# Cancellation of the logarithmic constant in a truncated wire kernel

Truncating the Coulomb interaction at lateral separation $R$ leaves an arbitrary length $\rho_0$ in the plane-wave energy $E$ per cell of a wire. For $G_z=0$, two charges at separation $\rho<R$ interact through $-2\ln(\rho/\rho_0)$, so raising $\ln\rho_0$ by one adds the same constant to every pair within $R$. In atomic units,

$$\frac{dE}{d\ln\rho_0}=\frac1a\int_{|\mathbf s|<R}M(\mathbf s)\,d^2s ,$$

where $a$ is the axial period and $M(\mathbf s)$ the product of charges per area at lateral separation $\mathbf s$, periodic images included. We evaluate this for a neutral model chain, not a real material, with Gaussian charges $\pm1$ set 2 bohr apart laterally and $a=6$ bohr.

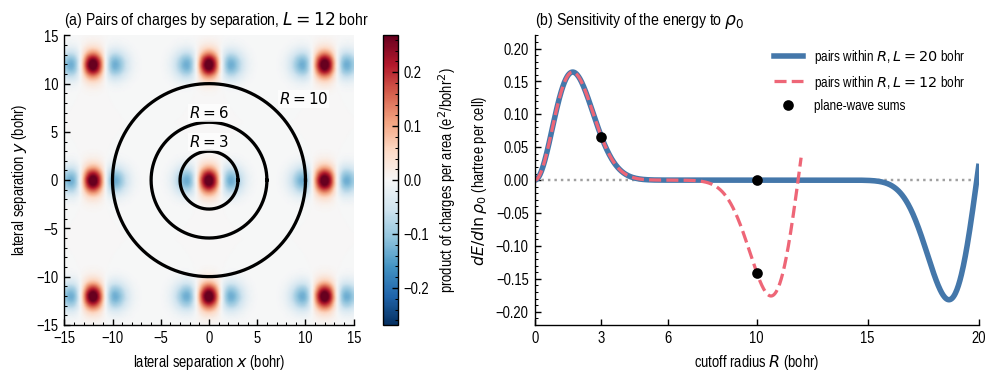

**Figure 1.** Real-space picture of the $\rho_0$ dependence. (a) Pair map $M$ for a square lateral cell of side $L=12$ bohr: like pairs red, unlike pairs blue. Circles mark three cutoff radii. (b) Integral of the pair map over a disc of radius $R$, divided by $a$, for two cell sizes. Black points are independent plane-wave sums.

Each red spot in Fig. 1a carries a total weight of $+2$, and each of its blue lobes $-1$. The smallest circle holds nearly all of the central red spot but cuts the lobes. The point at $R=3$ bohr in Fig. 1b, multiplied by $a$, gives a net weight of about $0.4$, so roughly a fifth of the unlike pairs is missing. At $R=10$ bohr the circle instead runs through the centres of two lobes that belong to images. Half of each gives a slope of $-1/6\approx-0.17$ hartree. The lower black point lies somewhat above this, mainly because the inner tails of the nearest image red spots are already enclosed.

Between these two failures the disc holds one complete, neutral group, and the slope vanishes. The solid plateau begins near $R=w$, where $w\approx5$ bohr is the largest lateral separation of two points of the same wire's charge, tails aside, and ends near $L-w$. In Fig. 1a, $w$ is the distance from the centre of the central group to its outer edge. Shrinking the cell moves only the right-hand end, so the plateau closes when $L$ is about twice the radius at which it begins; the dashed curve is close to this limit.

The dashed curve also returns to zero just before its right-hand end. There the enclosed weights of image pairs cancel, but their interactions, which depend on separation, do not. Independence of $\rho_0$ at a single cutoff is therefore no proof that the wire is isolated. The cutoff must lie on the plateau, where all pairs within the wire are counted and image pairs are excluded, up to Gaussian tails.